# Coulomb energies of conjugate configurations

## The result

A shell of orbital angular momentum $l$ has $g=4l+2$ spin orbitals. The configurations $l^n$ and $l^{g-n}$ are called conjugate: the second has as many empty spin orbitals (holes) as the first has electrons. If both are built from the same radial function, they contain the same $LS$ terms, and the Coulomb energies of corresponding terms differ by one constant:

$$E(l^{4l+2-n},\tau LS)=E(l^n,\tau LS)+(2l+1-n)\,W,\qquad W=(4l+1)\,\bar U. \tag{1}$$

The label $\tau$ distinguishes terms with the same $L$ and $S$. The average pair energy $\bar U$ is the mean Coulomb energy of the $g(g-1)/2$ determinants of $l^2$. Since the shift does not depend on $\tau$, $L$ or $S$, the two configurations have the same term spacings. For a d shell, in the Racah parameters defined below,

$$\bar U=A-\tfrac{14}{9}B+\tfrac79C,\qquad E(d^{10-n})=E(d^n)+(5-n)(9\mathit{A}-14B+7C). \tag{2}$$

This page derives the result twice. Route 1 exchanges creation and annihilation operators and reorders the interaction. Route 2 writes the interaction as squares of multipole operators and compares their matrices between complementary determinants. A comparison of the premises follows, and then the application to the $d^3$ configuration of V²⁺ and the $d^7$ configuration of Co²⁺.

## Model and conventions

Each spin orbital is a product of a radial function $P(r)/r$, a spherical harmonic $Y_{lm}$ with Condon–Shortley phases, and a spin function with projection $\sigma=\pm\frac12$. The function $P$ is real, normalised and the same for all spin orbitals. A Greek index stands for a pair $(m,\sigma)$.

The interaction is

$$V=\sum_{i<j}v(i,j),\qquad v(i,j)=\frac{e^2}{4\pi\varepsilon_0 r_{ij}},$$

summed over the electrons of the shell. A term energy $E$ is an eigenvalue of $V$ in the space of the Slater determinants of one configuration, which is first-order degenerate perturbation theory. One-electron energies and the interaction with closed shells are not counted in $E$. Spin–orbit coupling and external fields are set to zero.

With $C^{(k)}_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, the multipole expansion of $1/r_{12}$ gives, within the shell,

$$v(1,2)=\sum_k F^k\sum_{q=-k}^{k}(-1)^q\,c^{(k)}_q(1)\,c^{(k)}_{-q}(2). \tag{3}$$

The Slater integrals are

$$F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty P^2(r_1)\,P^2(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,dr_1\,dr_2,$$

where $r_<$ and $r_>$ are the smaller and the larger of the two radii. The symbol $c^{(k)}_q$ denotes the $g\times g$ matrix of $C^{(k)}_q$ in the shell. It is diagonal in spin, and its orbital elements are

$$\langle lm|C^{(k)}_q|lm'\rangle=(-1)^m(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l\\-m&q&m'\end{pmatrix}. \tag{4}$$

The first $3j$ symbol restricts $k$ to $0,2,\dots,2l$. The second vanishes unless $q=m-m'$, and we write $c^{(k)}(m,m')$ for the element with that $q$. For a d shell the Racah parameters $A$, $B$, $C$ are defined by

$$F^0=A+\tfrac75C,\qquad F^2=49B+7C,\qquad F^4=\tfrac{63}{5}C. \tag{5}$$

## Route 1: particle–hole transformation

### The interaction in second quantisation

Let $a^\dagger_\alpha$ and $a_\alpha$ create and annihilate an electron in spin orbital $\alpha$. They obey $\{a_\alpha,a^\dagger_\beta\}=\delta_{\alpha\beta}$, and all other anticommutators vanish. The number operator is $N=\sum_\alpha a^\dagger_\alpha a_\alpha$. For every electron number the interaction is

$$V=\frac14\sum_{\alpha\beta\mu\nu}u_{\alpha\beta\mu\nu}\,a^\dagger_\alpha a^\dagger_\beta a_\nu a_\mu,\qquad u_{\alpha\beta\mu\nu}=\langle\alpha\beta|v|\mu\nu\rangle-\langle\alpha\beta|v|\nu\mu\rangle. \tag{6}$$

The coefficient $u$ changes sign when its first two or its last two indices are exchanged. Hermiticity gives $u^*_{\alpha\beta\mu\nu}=u_{\mu\nu\alpha\beta}$.

### The conjugation operator

For $\alpha=(m,\sigma)$ define

$$\bar\alpha=(-m,-\sigma),\qquad \eta_\alpha=(-1)^{m+1/2-\sigma}.$$

Because $Y_{lm}^*=(-1)^mY_{l,-m}$, the antiunitary time-reversal operator $\theta$ acts as $\theta|\alpha\rangle=\eta_\alpha|\bar\alpha\rangle$. The phases satisfy $\eta_{\bar\alpha}=-\eta_\alpha$, so a product of an even number of them is unchanged when all its indices are barred.

Let $|0\rangle$ be the empty shell and $|\text{full}\rangle$ the closed shell. Define a linear operator $\Omega$ by

$$\Omega\,a^\dagger_{\alpha_1}\cdots a^\dagger_{\alpha_n}|0\rangle=\eta_{\alpha_1}\cdots\eta_{\alpha_n}\,a_{\bar\alpha_1}\cdots a_{\bar\alpha_n}|\text{full}\rangle.$$

Both sides are antisymmetric in the labels, so the definition is consistent. Up to signs, $\Omega$ maps the determinants of $l^n$ one to one onto those of $l^{g-n}$, and it is therefore unitary. The definition and its adjoint give

$$\Omega a^\dagger_\alpha\Omega^{-1}=\eta_\alpha a_{\bar\alpha},\qquad \Omega a_\alpha\Omega^{-1}=\eta_\alpha a^\dagger_{\bar\alpha}. \tag{7}$$

### Conjugation preserves L and S

Take a Hermitian one-electron operator $t$ with $\theta t\theta^{-1}=p\,t$, where $p=\pm1$, and let $T=\sum t_{\alpha\beta}\,a^\dagger_\alpha a_\beta$. Antiunitarity of $\theta$ gives

$$\eta_\alpha\eta_\beta\,t_{\bar\alpha\bar\beta}=p\,t^*_{\alpha\beta}=p\,t_{\beta\alpha}.$$

Apply (7) to $T$ and replace the summation indices by their barred partners:

$$\Omega T\Omega^{-1}=\sum_{\alpha\beta}\eta_\alpha\eta_\beta\,t_{\bar\alpha\bar\beta}\,a_\alpha a^\dagger_\beta=p\sum_{\alpha\beta}t_{\beta\alpha}\,(\delta_{\alpha\beta}-a^\dagger_\beta a_\alpha)=p\,(\operatorname{tr}t-T). \tag{8}$$

The unit operator has $p=1$ and trace $g$, so $N$ goes into $g-N$. The components of the orbital and spin angular momenta have $p=-1$ and zero trace, so $\Omega$ commutes with $\mathbf L$ and $\mathbf S$. It thus carries each term of $l^n$ into a term of $l^{g-n}$ with the same $L$ and $S$, and each pair $L,S$ occurs equally often in the two configurations.

### Transforming the interaction

The Coulomb interaction is even under time reversal, which means

$$\eta_\alpha\eta_\beta\eta_\mu\eta_\nu\,u_{\bar\alpha\bar\beta\bar\mu\bar\nu}=u^*_{\alpha\beta\mu\nu}=u_{\mu\nu\alpha\beta}.$$

Insert (7) in (6), bar all four summation indices, and use this relation. After the index pairs $\alpha\beta$ and $\mu\nu$ have been renamed into each other,

$$\Omega V\Omega^{-1}=\frac14\sum_{\alpha\beta\mu\nu}u_{\alpha\beta\mu\nu}\,a_\mu a_\nu a^\dagger_\beta a^\dagger_\alpha.$$

The coefficients are those of $V$, but the annihilation operators now stand on the left. Moving them to the right with the anticommutation rules gives

$$\begin{aligned}a_\mu a_\nu a^\dagger_\beta a^\dagger_\alpha={}&a^\dagger_\alpha a^\dagger_\beta a_\nu a_\mu\\&-\delta_{\nu\beta}\,a^\dagger_\alpha a_\mu-\delta_{\mu\alpha}\,a^\dagger_\beta a_\nu+\delta_{\nu\alpha}\,a^\dagger_\beta a_\mu+\delta_{\mu\beta}\,a^\dagger_\alpha a_\nu\\&+\delta_{\mu\alpha}\delta_{\nu\beta}-\delta_{\mu\beta}\delta_{\nu\alpha}.\end{aligned}$$

The first line restores $V$. By the antisymmetry of $u$, the four terms of the second line contribute equally, and so do the two terms of the third. Define

$$h_{\alpha\mu}=\sum_\beta u_{\alpha\beta\mu\beta},$$

which is the direct-minus-exchange potential of the closed shell. Then

$$\Omega V\Omega^{-1}=V-\sum_{\alpha\mu}h_{\alpha\mu}\,a^\dagger_\alpha a_\mu+\tfrac12\operatorname{tr}h. \tag{9}$$

### The closed-shell potential is a constant

Let $D$ be the matrix of an orbital rotation combined with an independent spin rotation. The interaction and the exchange of two electrons both commute with $D\otimes D$, so $u$ does too. The matrix $h$ is the trace of $u$ over the second electron, and this partial trace is unchanged by a unitary transformation of that electron. Hence $DhD^\dagger=h$.

The $g$ spin orbitals form an irreducible representation of the group of these combined rotations. By Schur's lemma $h$ is a multiple of the unit matrix, $h_{\alpha\mu}=W\delta_{\alpha\mu}$.

The trace fixes $W$. For $\alpha\ne\beta$ the element $u_{\alpha\beta\alpha\beta}$ is the energy of the two-electron determinant with $\alpha$ and $\beta$ occupied, and for $\alpha=\beta$ it vanishes. Each determinant occurs twice in the double sum, so

$$gW=\sum_{\alpha\beta}u_{\alpha\beta\alpha\beta}=g(g-1)\,\bar U,\qquad W=(4l+1)\,\bar U.$$

Equation (9) becomes the operator identity

$$\Omega V\Omega^{-1}=V+W\left(\tfrac g2-N\right). \tag{10}$$

Let $|\psi\rangle$ be a state of $l^n$ with $V|\psi\rangle=E|\psi\rangle$, and apply (10) to $\Omega|\psi\rangle$. The left side gives $E\,\Omega|\psi\rangle$, and on the right $N$ has the value $g-n$. Therefore

$$V\,\Omega|\psi\rangle=\left[E+\left(\tfrac g2-n\right)W\right]\Omega|\psi\rangle.$$

With $g/2=2l+1$ this is (1). The argument applies to each eigenvector separately, so it includes terms whose $L$ and $S$ are repeated.

### The constant for a d shell

By (3), a pair of electrons in orbitals $m$ and $m'$ has the diagonal energy $J$ for opposite spins and $J-K$ for equal spins, with

$$J(m,m')=\sum_kF^k\,c^{(k)}(m,m)\,c^{(k)}(m',m'),\qquad K(m,m')=\sum_kF^k\,[c^{(k)}(m,m')]^2.$$

Any diagonal element of $h$ equals $W$, so for any $m$

$$W=\sum_{m'}\left[2J(m,m')-K(m,m')\right]. \tag{11}$$

The equality $K(m,m)=J(m,m)$ removes the interaction of a spin orbital with itself from this sum. Choose $m=2$. Equations (4) and (5), with $c^{(0)}(m,m')=\delta_{mm'}$, give the following entries.

| $m'$ | $2$ | $1$ | $0$ | $-1$ | $-2$ |
|---|---|---|---|---|---|
| $7\,c^{(2)}(m',m')$ | $-2$ | $1$ | $2$ | $1$ | $-2$ |
| $21\,c^{(4)}(m',m')$ | $1$ | $-4$ | $6$ | $-4$ | $1$ |
| $[7\,c^{(2)}(2,m')]^2$ | $4$ | $6$ | $4$ | $0$ | $0$ |
| $[21\,c^{(4)}(2,m')]^2$ | $1$ | $5$ | $15$ | $35$ | $70$ |
| $J(2,m')$ | $A+4B+2C$ | $A-2B+C$ | $A-4B+C$ | $A-2B+C$ | $A+4B+2C$ |
| $K(2,m')$ | $A+4B+2C$ | $6B+C$ | $4B+C$ | $C$ | $2C$ |

The last two rows add up to

$$\sum_{m'}J(2,m')=5\mathit{A}+7C,\qquad \sum_{m'}K(2,m')=A+14B+7C. \tag{12}$$

Equation (11) then gives $W=9\mathit{A}-14B+7C$. Division by $4l+1=9$ gives $\bar U$, and (2) follows.

## Route 2: multipole operators and complementary determinants

This route starts again from (3) and works with matrices at fixed electron number.

### Two properties of the one-electron matrices

The addition theorem states that $\sum_m|Y_{lm}|^2=(2l+1)/4\pi$ in every direction. The trace of $c^{(k)}_q$ is therefore proportional to the angular average of $C^{(k)}_q$, and

$$\operatorname{tr}c^{(k)}_q=0\qquad(k>0). \tag{13}$$

Next, $(-1)^qc^{(k)}_{-q}$ is the adjoint of $c^{(k)}_q$, and the $3j$ symbols obey the orthogonality relation

$$\sum_{q,m'}\begin{pmatrix}l&k&l\\-m&q&m'\end{pmatrix}\begin{pmatrix}l&k&l\\-m''&q&m'\end{pmatrix}=\frac{\delta_{mm''}}{2l+1}.$$

Together with (4) this gives

$$\sum_q(-1)^q\,c^{(k)}_qc^{(k)}_{-q}=(2l+1)\,w_k\,\mathbb 1,\qquad w_k=\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2. \tag{14}$$

### The interaction as a sum of squares

Define the multipole operators of the shell and their scalar squares by

$$Q^{(k)}_q=\sum_{i=1}^n c^{(k)}_q(i),\qquad Q^{(k)}\!\cdot Q^{(k)}=\sum_q(-1)^q\,Q^{(k)}_qQ^{(k)}_{-q}.$$

The operator $Q^{(k)}$ is Racah's unit tensor $U^{(k)}$ multiplied by the reduced matrix element of $C^{(k)}$. It is built from matrices that act within the shell, so it maps the configuration into itself, and a product of such operators is represented by the product of their matrices.

The square is a double sum over electrons $i$ and $j$. The terms with $i\ne j$ contain the angular factor of (3) twice for each pair. Each of the $n$ terms with $i=j$ is the constant (14). For $k=0$ the angular factor is 1 for every pair. Solving for the pair sums gives

$$V=\frac{n(n-1)}2F^0+\frac12\sum_{k>0}F^k\left[Q^{(k)}\!\cdot Q^{(k)}-n(2l+1)\,w_k\right]. \tag{15}$$

Apart from the squares, every part of (15) is a number fixed by $n$. The comparison of two configurations is thus reduced to a comparison of one-electron operators.

### Complementary determinants

Number the spin orbitals from 1 to $g$. For a subset $I$ with $n$ members, let $|I\rangle$ be the determinant with these spin orbitals in ascending order. Let $I'$ be the remaining subset, also in ascending order, and let $\operatorname{sgn}(I)$ be the sign of the permutation that lists $I$ followed by $I'$. As the basis of $l^{g-n}$ take

$$|I^c\rangle=\operatorname{sgn}(I)\,|I'\rangle.$$

The two configurations now have bases labelled by the same subsets.

Write $\Psi\wedge\Phi$ for the exterior product. For two determinants it is the determinant whose list of spin orbitals is that of $\Psi$ followed by that of $\Phi$, and it extends linearly to sums of determinants. For two subsets $I$ and $M$ with $n$ members each,

$$|I\rangle\wedge|M^c\rangle=\delta_{IM}\,|\text{full}\rangle, \tag{16}$$

where $|\text{full}\rangle$ is the determinant of all $g$ spin orbitals in ascending order. If $I=M$, the factor $\operatorname{sgn}(I)$ cancels the sign of the reordering. If $I\ne M$, some member of $I$ lies in $M'$, so a spin orbital appears twice and the determinant vanishes.

### One-electron operators in the two bases

An operator $T=\sum_it(i)$ acts on a determinant by replacing each spin orbital $\varphi$ in turn by $t\varphi$ and adding the results. It therefore obeys the product rule

$$T(\Psi\wedge\Phi)=(T\Psi)\wedge\Phi+\Psi\wedge(T\Phi).$$

In the closed shell, every component of $t\varphi$ along another spin orbital repeats an occupied one and drops out. The diagonal elements remain, so $T|\text{full}\rangle=(\operatorname{tr}t)\,|\text{full}\rangle$.

Let $[T]_n$ be the matrix of $T$ in the basis $|I\rangle$, and $[T]_{g-n}$ its matrix in the basis $|I^c\rangle$. Apply $T$ to both sides of (16), expand $T|I\rangle$ and $T|M^c\rangle$ in their bases, and use (16) again. The coefficient of $|\text{full}\rangle$ gives

$$([T]_n)_{MI}+([T]_{g-n})_{IM}=\delta_{IM}\operatorname{tr}t.$$

With $\mathsf T$ for the transpose, this reads

$$[T]_{g-n}=(\operatorname{tr}t)\,\mathbb 1-[T]_n^{\mathsf T}. \tag{17}$$

No property of $t$ beyond linearity was used, so (17) applies to the non-Hermitian components $c^{(k)}_q$.

### The squares have the same spectrum

By (13) and (17), each multipole with $k>0$ has minus the transposed matrix in the conjugate configuration. In a product of two multipoles the signs cancel and the order reverses:

$$[Q^{(k)}_q]_{g-n}\,[Q^{(k)}_{-q}]_{g-n}=\left([Q^{(k)}_{-q}]_n\,[Q^{(k)}_q]_n\right)^{\mathsf T}.$$

The sum over $q$ with weight $(-1)^q$ is unchanged by $q\to-q$, so the reversal has no effect on it:

$$[Q^{(k)}\!\cdot Q^{(k)}]_{g-n}=[Q^{(k)}\!\cdot Q^{(k)}]_n^{\mathsf T}.$$

Write (15) for $g-n$ electrons and subtract the transpose of (15) for $n$ electrons. The squares cancel. The number of pairs changes by

$$\tfrac12\left[(g-n)(g-n-1)-n(n-1)\right]=\left(\tfrac g2-n\right)(g-1),$$

and the number of terms with $i=j$ changes by $g-2n$. The result is

$$[V]_{g-n}=[V]_n^{\mathsf T}+(2l+1-n)\,W\,\mathbb 1, \tag{18}$$

where the constant now appears in the form

$$W=(4l+1)F^0-(2l+1)\sum_{k>0}w_kF^k. \tag{19}$$

A matrix and its transpose have the same characteristic polynomial. The eigenvalues in the two configurations therefore agree, with their multiplicities, up to the shift in (18).

### Matching the term labels

The components of $\mathbf L$ and $\mathbf S$ are sums of traceless one-electron operators. By (17), the matrices of $\mathbf L^2$ and $\mathbf S^2$ in $l^{g-n}$ are the transposes of those in $l^n$, while the matrices of $L_z$ and $S_z$ are minus the transposes.

All these matrices and $[V]_n$ are Hermitian, so transposition equals complex conjugation. Let $\sum_Ix_I|I\rangle$ be a joint eigenvector with energy $E$ and quantum numbers $L,S,M_L,M_S$. Then $\sum_Ix_I^*|I^c\rangle$ is a joint eigenvector with energy $E+(2l+1-n)W$ and quantum numbers $L,S,-M_L,-M_S$. The shifted energy belongs to a term with the same $L$ and $S$.

### Identifying the constant

Set $n=0$ in (18). The empty shell has zero energy, so the closed shell has the energy $gW/2$. The closed shell is also a single determinant, whose energy is the sum of the diagonal energies of all its pairs, $g(g-1)\bar U/2$. Hence $W=(4l+1)\bar U$, which completes (1).

For $l=2$ the squared $3j$ symbols are $w_2=w_4=\frac2{35}$. Equations (19) and (5) give

$$\begin{aligned}W&=9F^0-\tfrac27\left(F^2+F^4\right)\\&=9\mathit{A}+\tfrac{63}5C-14B-2C-\tfrac{18}5C\\&=9\mathit{A}-14B+7C.\end{aligned}$$

This proves (2) a second time, with the value of $W$ that Route 1 obtained from the direct and exchange integrals.

## What each route assumes

### Premises of both routes

1. **One shell.** The states are antisymmetric and are built from one set of $g$ orthonormal spin orbitals. The interaction is diagonalised within a configuration, without mixing with other configurations.
2. **One radial function.** The same integrals $F^k$ stand on both sides of (1). The result is an identity between two functions of these integrals.
3. **A pair interaction.** The energy is a sum over pairs, and the pair operator does not depend on the number of electrons.

### Premises of Route 1

Route 1 uses the fermion anticommutation rules and three properties of the pair operator. Hermiticity and evenness under time reversal make the transformed interaction carry the coefficients of the original one. Invariance under separate orbital and spin rotations makes $h$ a multiple of the unit matrix, and it makes $L$ and $S$ good quantum numbers.

The multipole expansion does not enter the proof of (10); it is used afterwards to express $W$ in $A$, $B$ and $C$. Equation (1) therefore holds for any pair interaction with these three properties, with $\bar U$ taken as the average of that interaction.

### Premises of Route 2

Route 2 uses the form (3) from the start. It needs the multipoles with $k>0$ to be traceless, as in (13), and their one-electron squares to be constants, as in (14). The remaining ingredients are the product rule for determinants and the Hermiticity of $V$ and of the angular momenta.

It uses neither time reversal nor Schur's lemma. The values of the $F^k$ are arbitrary, so (18) and (19) also hold when these are independent real parameters that come from no radial function.

| Step | Route 1 | Route 2 |
|---|---|---|
| Link between the configurations | unitary operator $\Omega$ | pairing (16) of determinants |
| Why the spacings agree | reordering restores $V$ | two minus signs cancel in each square |
| Origin of the shift | closed-shell potential $h$ | count of pairs and of terms with $i=j$ |
| Projections $M_L$, $M_S$ of the partner state | unchanged | reversed |
| Evaluation of $W$ | sum (11) of $J$ and $K$ | sum (19) of $3j$ symbols |

### The role of the omitted spin–orbit term

Both routes show what changes if $\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$ is added to $V$. The operator $\mathbf l\cdot\mathbf s$ is traceless and even under time reversal, so it changes sign in (8) and goes into minus its transpose in (17). The levels of $l^{g-n}$ with coupling constant $\zeta$ are therefore those of $l^n$ with coupling constant $-\zeta$, shifted by $(2l+1-n)W$.

## Application: V²⁺ (d³) and Co²⁺ (d⁷)

We describe V²⁺ by the single configuration $3d^3$ and Co²⁺ by $3d^7$. Each has 120 determinants. With $n=3$, equation (2) reads

$$E(d^7,\tau LS)=E(d^3,\tau LS)+18\mathit{A}-28B+14C. \tag{20}$$

### A check with single determinants

In either configuration there is one determinant with $M_S=\frac32$ and $M_L=3$, and it belongs to $^4F$. In $d^3$ it has spin-up electrons in $m=2,1,0$. The pairs $(2,1)$ and $(2,0)$ each have $J-K=A-8B$, and (4) gives $J-K=A+B$ for the pair $(1,0)$. Thus

$$E(d^3,{}^4F)=3\mathit{A}-15B.$$

In $d^7$ the determinant has five spin-up electrons and spin-down electrons in $m=2,1$. The sums (12) are the same for every $m$: the first by (13), and the second then by (11). The five spin-up electrons contribute $\frac52(4\mathit{A}-14B)=10\mathit{A}-35B$. Each spin-down electron interacts with them through $5\mathit{A}+7C$, and the spin-down pair adds $A-8B$. The total is

$$E(d^7,{}^4F)=21\mathit{A}-43B+14C,$$

which exceeds the $d^3$ value by $18\mathit{A}-28B+14C$, as (20) requires.

### All terms

Every term of either configuration has one state with $M_L=0$ and $M_S=\frac12$. This block contains eight determinants, so there are eight terms. Forming its matrix from (3) with the Slater–Condon rules and diagonalising it gives the expressions in the table, where

$$R=\sqrt{193B^2+8BC+4C^2}.$$

For the numerical columns we take a model shell with the assumed parameters $A$ = 15 eV, $B$ = 0.10 eV and $C$ = 0.40 eV. These columns are the eigenvalues of the three-electron block and of the seven-electron block, each found without using (20).

| Term | $E(d^3)$ | $E(d^3)$ in eV | $E(d^7)$ in eV | Difference in eV |
|---|---|---|---|---|
| $^4F$ | $3\mathit{A}-15B$ | 43.50 | 316.30 | 272.80 |
| $^4P$ | $3\mathit{A}$ | 45.00 | 317.80 | 272.80 |
| $^2G$ | $3\mathit{A}-11B+3C$ | 45.10 | 317.90 | 272.80 |
| $^2H$, $^2P$ | $3\mathit{A}-6B+3C$ | 45.60 | 318.40 | 272.80 |
| lower $^2D$ | $3\mathit{A}+5B+5C-R$ | 45.80 | 318.60 | 272.80 |
| $^2F$ | $3\mathit{A}+9B+3C$ | 47.10 | 319.90 | 272.80 |
| upper $^2D$ | $3\mathit{A}+5B+5C+R$ | 49.20 | 322.00 | 272.80 |

The model has $\bar U$ = 15.16 eV, and (20) predicts a shift of 272.80 eV. Every row has this difference, including each of the two $^2D$ terms.

### Two ions with different radial functions

When each ion is given its own radial function, (20) is applied with the parameters of Co²⁺ on both sides. Its constant is then not the energy difference between the two ions. What they share is the form of the spacings, such as

$$E({}^4P)-E({}^4F)=15B,\qquad E({}^2G)-E({}^4F)=4B+3C.$$

For the model shell above these two spacings are 1.50 eV and 1.60 eV. For a second model shell, with $d^7$ occupation and the assumed parameters $B$ = 0.12 eV and $C$ = 0.54 eV, they are 1.80 eV and 2.10 eV.

By (5) and (15), $A$ enters $V$ as the constant $n(n-1)A/2$, and the rest of $V$ is linear in $B$ and $C$. The spacings divided by $B$ are therefore functions of the single ratio $C/B$, and by (20) they are the same functions for $d^3$ and $d^7$. Within the model, two such ions with equal $C/B$ have the same pattern of terms, with all spacings scaled by the ratio of their values of $B$.

All doublets rise with $C/B$ while $^4P$ stays at $15B$ above $^4F$, so the first excited term changes from $^2G$ to $^4P$ at $C/B=11/3$. The curves are the term energies of the table, measured from $^4F$ in units of $B$, and each holds for both $d^3$ and $d^7$. The vertical lines mark the first and second model shells, at $C/B$ = 4.0 and 4.5.

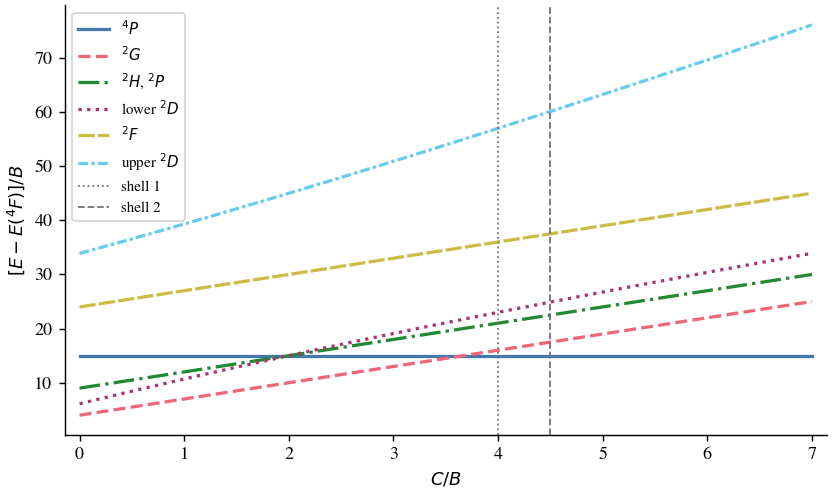

